\section{Solder in a V-groove: the question}

A straight V-shaped groove is cut into a flat, horizontal substrate. One end touches a supply of molten solder that holds the liquid there at a fixed depth. Two results are derived below: the condition on the contact angle under which the solder runs along the groove, and the law by which its front advances.

\section{Premises and conventions}

The groove has two plane walls that meet at an apex line. Each wall makes the half-opening angle $\beta$ with the vertical mid-plane, with $0<\beta<90^\circ$. The coordinate $z$ runs along the groove from the supply at $z=0$. The depth $h(z,t)$ is the height of the two contact lines above the apex. Pressures are measured relative to the surrounding gas. In formulas, angles are in radians unless a degree sign is shown.

The premises are these.
\begin{enumerate}
\item The walls are smooth and rigid, and they extend above the contact lines. The contact angle $\theta$ keeps its equilibrium value, with $0\le\theta<180^\circ-\beta$.
\item The surface tension $\gamma$ and the viscosity $\eta$ are constant, and the liquid is Newtonian and incompressible.
\item The depth varies slowly along $z$. Axial curvature is left out, the pressure is uniform over each cross-section, and the flow is parallel to $z$.
\item Gravity and inertia are left out.
\item The liquid does not slip at the walls, and the gas exerts no shear on the free surface.
\item The groove starts dry. The supply holds $h=h_0$ at $z=0$, and $h\le h_0$ along the liquid thread.
\end{enumerate}

\section{Shape and pressure of a cross-section}

Uniform pressure means uniform curvature, so the free surface is a circular arc in each cross-section. Let $\delta$ be the angle by which the surface dips below the horizontal as one leaves the right-hand contact line towards the middle. From the same contact line, the wall runs down to the apex at an angle $90^\circ-\beta$ below the horizontal. The angle between these two directions, measured through the liquid, is $\theta$. Hence
\begin{equation}
\delta=\frac{\pi}{2}-\beta-\theta ,\qquad \sin\delta=\cos(\theta+\beta).
\end{equation}
For $\delta>0$ the surface sags in the middle, and for $\delta<0$ it bulges.

The half-width at the contact lines is $h\tan\beta$. It also equals $R\sin\delta$, where $R$ is the signed radius of the arc, positive for a sagging surface. The Young--Laplace law then gives the liquid pressure
\begin{equation}
p=-\frac{\gamma}{R}=-\frac{\gamma\sin\delta}{h\tan\beta}.
\end{equation}
For $\delta=0$ the surface is flat and the pressure is zero, in agreement with this formula.

The liquid area is the triangle below the contact lines, $h^2\tan\beta$, less the circular segment $R^2(\delta-\sin\delta\cos\delta)$. For a bulging surface the segment term changes sign and adds area. With $R=h\tan\beta/\sin\delta$,
\begin{equation}
A=a\,h^2,\qquad
a=\tan\beta-\tan^2\!\beta\;\frac{\delta-\sin\delta\cos\delta}{\sin^2\delta}.
\end{equation}
At $\delta=0$ the fraction takes its limit, zero, so $a=\tan\beta$. Since $A$ is the area of a liquid cross-section, $a>0$.

\section{The threshold}

Compare a filled length of groove with a dry one. Per unit length, the liquid adds a free surface of width $2R\delta$ and covers a wall width $2h/\cos\beta$. By Young's equation, each unit of wall area that changes from dry to wet contributes $-\gamma\cos\theta$. The surface energy per unit length is therefore
\begin{equation}
E=2\gamma h\left(\frac{\delta\tan\beta}{\sin\delta}-\frac{\cos\theta}{\cos\beta}\right).
\end{equation}
From $\theta=\pi/2-\beta-\delta$ it follows that $\cos\theta=\sin(\beta+\delta)$, and so
\begin{equation}
\frac{\cos\theta}{\cos\beta}=\sin\delta+\tan\beta\cos\delta .
\end{equation}
Inserting this and collecting the terms that form $a$ gives
\begin{equation}
E=-2\gamma h\left(\sin\delta-\tan\beta\,\frac{\delta-\sin\delta\cos\delta}{\sin\delta}\right)
=-\frac{2\gamma a\sin\delta}{\tan\beta}\,h .
\end{equation}
As a check, $dE/dA=(dE/dh)/(2ah)=-\gamma\sin\delta/(h\tan\beta)$, which is the pressure found above.

The supply sits at the pressure $p_0=-\gamma\sin\delta/(h_0\tan\beta)$ and does the work $p_0A$ per unit length filled. The free energy of groove and supply together changes by
\begin{equation}
\Omega=E-p_0A=-\frac{\gamma a\sin\delta}{\tan\beta}\;h\left(2-\frac{h}{h_0}\right)
\end{equation}
per unit length. For $0<h\le h_0$ the last two factors are positive, so the sign of $\Omega$ is the sign of $-\sin\delta$.

A dry groove has $\Omega=0$. Viscous flow dissipates energy, so a thread can grow from the dry state only if its total free energy, the integral of $\Omega$ along $z$, is negative. This requires $\sin\delta>0$, that is
\begin{equation}
\theta+\beta<90^\circ .
\end{equation}
At or above $90^\circ$, $\Omega$ is nowhere negative and no thread forms. Below $90^\circ$, the solution constructed next shows the advancing thread explicitly.

\section{Viscous flow along the groove}

For parallel flow the axial velocity $u$ obeys $\eta\nabla^2u=\partial p/\partial z$ in the cross-section. All cross-sections have the same shape and differ in their scale $h$. Write $u=-(h^2/\eta)(\partial p/\partial z)\,U$, where $U$ is a function of the transverse coordinates divided by $h$. In the cross-section of unit depth,
\begin{equation}
\nabla^2U=-1,\qquad U=0\ \text{on the walls},\qquad \frac{\partial U}{\partial n}=0\ \text{on the free surface}.
\end{equation}
Let $k(\theta,\beta)$ be the integral of $U$ over this unit cross-section. The area element supplies another factor $h^2$, so the volume flow rate is
\begin{equation}
Q=-\frac{k\,h^4}{\eta}\frac{\partial p}{\partial z}
=-\frac{k\gamma\sin\delta}{\eta\tan\beta}\;h^2\frac{\partial h}{\partial z}.
\end{equation}
The second form uses $\partial p/\partial z=(\gamma\sin\delta/\tan\beta)\,h^{-2}\,\partial h/\partial z$.

Conservation of volume, $\partial A/\partial t+\partial Q/\partial z=0$ with $A=ah^2$, gives
\begin{equation}
\frac{\partial (h^2)}{\partial t}=D\,\frac{\partial}{\partial z}\left(h^2\frac{\partial h}{\partial z}\right),
\qquad D=\frac{\gamma}{\eta}\,\frac{k\cos(\theta+\beta)}{a\tan\beta}.
\end{equation}
The coefficient $D$ has the dimension of a velocity and is positive below the threshold angle. The mean velocity in a cross-section is $Q/A=-D\,\partial h/\partial z$.

\section{Similarity solution}

The depth $h_0$ is the one length imposed on the problem, and $Dh_0$ has the dimension of length squared per time. Try
\begin{equation}
h=h_0H(\xi),\qquad \xi=\frac{z}{\sqrt{Dh_0t}} .
\end{equation}
Since $\partial\xi/\partial t=-\xi/(2t)$, the left side of the evolution equation is $-(h_0^2/t)\,\xi HH'$. The right side is $(h_0^2/t)(H^2H')'$. Therefore
\begin{equation}
(H^2H')'+\xi HH'=0,\qquad H(0)=1,\qquad H(\xi_f)=0 ,
\end{equation}
where $\xi_f$ marks the front. The front position is $z_f=\xi_f\sqrt{Dh_0t}$ and its speed is $z_f/(2t)$. The liquid at the front moves with the front, so $-D\,\partial h/\partial z=z_f/(2t)$ there. In scaled form this is $H'(\xi_f)=-\xi_f/2$.

The unknown $\xi_f$ can be scaled out. Put $s=\xi/\xi_f$ and $H=\xi_f^2F(s)$. Both terms of the differential equation acquire the factor $\xi_f^4$, which leaves
\begin{equation}
(F^2F')'+sFF'=0,\qquad F(1)=0,\qquad F'(1)=-\tfrac12 .
\end{equation}
The inlet condition $H(0)=1$ then fixes the front:
\begin{equation}
\xi_f^2=\frac{1}{F(0)} .
\end{equation}

To find $F(0)$, measure distance back from the front by $x=1-s$. Dividing the equation by $F$ gives
\begin{equation}
F\frac{d^2F}{dx^2}+2\left(\frac{dF}{dx}\right)^2-(1-x)\frac{dF}{dx}=0 .
\end{equation}
Insert $F=\sum_{n\ge1}c_nx^n$ with $c_1=1/2$. Setting the coefficient of $x^{n-1}$ to zero gives, for $n\ge2$,
\begin{equation}
c_n=-\frac{2}{n(n+1)}\left\{(n-1)c_{n-1}+\sum_{i=2}^{n-1}\left[\frac{n(n+1)}{2}+i(n+1-i)\right]c_i\,c_{n+1-i}\right\}.
\end{equation}
For $n=2$ the sum is empty. The first coefficients are
\begin{equation}
c_2=-\frac16,\qquad c_3=\frac1{108},\qquad c_4=\frac7{3240}.
\end{equation}
The supply lies at $x=1$. Summing eight terms there gives $F(0)$ = 0.345, and hence $\xi_f^2$ = 2.90.

An integral relation tests the truncated series. Multiply $(F^2F')'+\tfrac12 s(F^2)'=0$ by $s$ and integrate by parts from 0 to 1. The boundary terms vanish, because $F(1)=0$ and $s=0$ at the lower end, and
\begin{equation}
\int_0^1 sF^2\,ds=\frac{F(0)^3}{3}.
\end{equation}
With the eight-term polynomial the left side is 0.01371 and the right side is 0.01371.

\section{The square-root law}

Combining $z_f^2=\xi_f^2Dh_0t$ with the expression for $D$ gives
\begin{equation}
z_f^2=K(\theta,\beta)\,\frac{\gamma h_0}{\eta}\,t,\qquad
K(\theta,\beta)=\frac{1}{F(0)}\;\frac{k(\theta,\beta)\cos(\theta+\beta)}{a(\theta,\beta)\tan\beta}.
\end{equation}
The front distance grows as $\sqrt t$, and $K$ falls to zero at the threshold through the factor $\cos(\theta+\beta)$.

\section{The coefficient near threshold for a 45 degree half-angle}

Let $\beta=45^\circ$ and let $\delta$ be small and positive. The free surface departs from a flat line by at most $h\tan\beta\tan(\delta/2)$, and its slope is at most $\tan\delta$. Both vanish as $\delta\to0$, so to leading order $a$ and $k$ take their flat-surface values. The first is $a=\tan45^\circ=1$.

For $k$, the unit cross-section is a right-angled isosceles triangle. Its two legs are the walls, each of length $L=\sqrt2$, and its hypotenuse is the free surface. Reflect the triangle in the hypotenuse to obtain a square of side $L$. The solution of $\nabla^2U=-1$ that vanishes on all four sides of the square is unique, so it is symmetric about the diagonal. Its normal derivative on the diagonal is then zero, which is the free-surface condition. The value of $k$ is half the integral over the square.

Take coordinates $0\le X\le L$ and $-L/2\le Y\le L/2$ along the sides. The solution is
\begin{equation}
U=\frac{X(L-X)}{2}-\sum_{n\ \mathrm{odd}}\frac{4L^2}{\pi^3n^3}\,
\sin\frac{n\pi X}{L}\;\frac{\cosh(n\pi Y/L)}{\cosh(n\pi/2)} .
\end{equation}
The first term has Laplacian $-1$, and each term of the sum is harmonic. All terms vanish at $X=0$ and $X=L$. At $Y=\pm L/2$ the sum is the Fourier sine series of $X(L-X)/2$, so $U=0$ there too. Integration over the square gives
\begin{equation}
\int U\,dX\,dY=L^4q,\qquad
q=\frac1{12}-\frac{16}{\pi^5}\sum_{n\ \mathrm{odd}}\frac{\tanh(n\pi/2)}{n^5}.
\end{equation}
With $L^4=4$ and the factor one half, $k=2q$, which evaluates to 0.0703. Since $\tan\beta=1$, the leading-order coefficient is
\begin{equation}
K\simeq\frac{2q}{F(0)}\cos(\theta+45^\circ)=\frac{2q}{F(0)}\sin\delta .
\end{equation}
The numerical prefactor $2q/F(0)$ is 0.204. At small $\delta$ the front distance at a given time thus varies as $\sqrt\delta$: doubling the margin below threshold multiplies the distance by $\sqrt2$.

\section{Numerical illustration}

Consider a model melt in the role of SAC305 solder, in a groove with $\beta$ = 45$^\circ$. Its assumed parameters are a contact angle of 43$^\circ$, a surface tension of 0.5 N/m, a viscosity of 0.002 Pa s and a density of 7000 kg/m$^3$. The results belong to this model and are not measured properties of SAC305. The supply holds a depth of 50 $\mu$m, and the front is wanted after 1 s.

The sum $\theta+\beta$ is 88$^\circ$, so the threshold condition is met with a margin $\delta$ of 2$^\circ$. The steps, to leading order in $\delta$, are:
\begin{enumerate}
\item The coefficient $K$ is 0.0071.
\item The ratio $\gamma/\eta$ is 250 m/s, which gives $D$ = 0.61 m/s.
\item The front distance $z_f=\sqrt{K\gamma h_0t/\eta}$ is 9.4 mm.
\item The front speed at that moment, $z_f/(2t)$, is 4.7 mm/s.
\end{enumerate}

The omitted effects can be estimated with the same numbers, taking gravity as 9.8 m/s$^2$.
\begin{itemize}
\item The hydrostatic pressure over the inlet depth, divided by the capillary pressure there, is $\rho gh_0^2\tan\beta/(\gamma\sin\delta)$ = 0.0098.
\item The inertial force, divided by the viscous force, is of order $\rho h_0^2/(\eta t)$ = 0.0088.
\item The axial curvature is of order $h_0/z_f^2$. Divided by the cross-sectional curvature at the inlet, it is $h_0^2\tan\beta/(z_f^2\sin\delta)$ = 8.1 × 10⁻⁴.
\end{itemize}
All three ratios are below one part in fifty, consistent with premises 3 and 4 at this time.

A volume balance closes the calculation. The inflow $Q$ at $z=0$ is 0.0048 mm$^3$/s. The rate at which the stored volume $\int_0^{z_f}ah^2\,dz$ grows is 0.0048 mm$^3$/s. The two agree, as conservation of volume requires.

The solder thins steadily from the supply to the front, and its profile stretches along the groove without changing form: the front lies twice as far out at 4 s as at 1 s, and three times as far at 9 s. The curves give the depth $h$ against $z$ at these three times, to leading order in $\delta$, with zero depth marking the dry groove. The half-opening angle of 45$^\circ$, the contact angle of 43$^\circ$, the inlet depth of 50 $\mu$m and the melt's surface tension and viscosity are held at the values above.

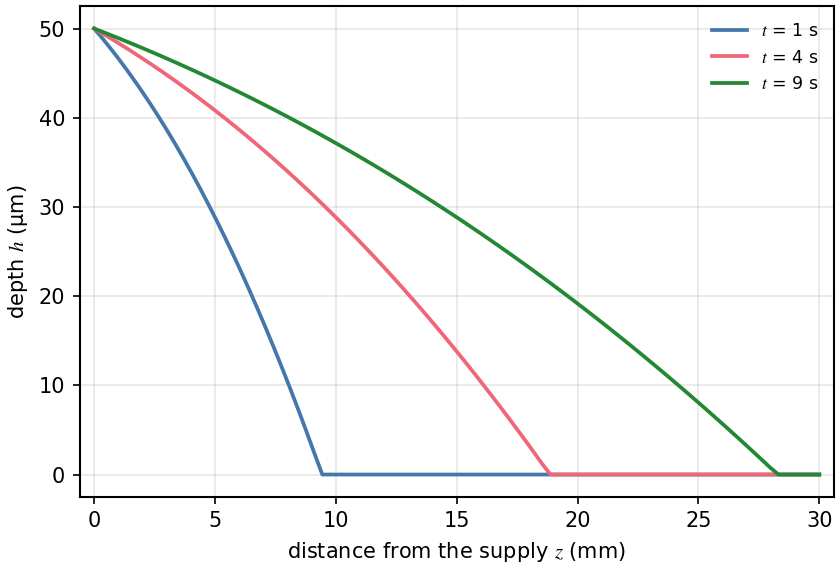

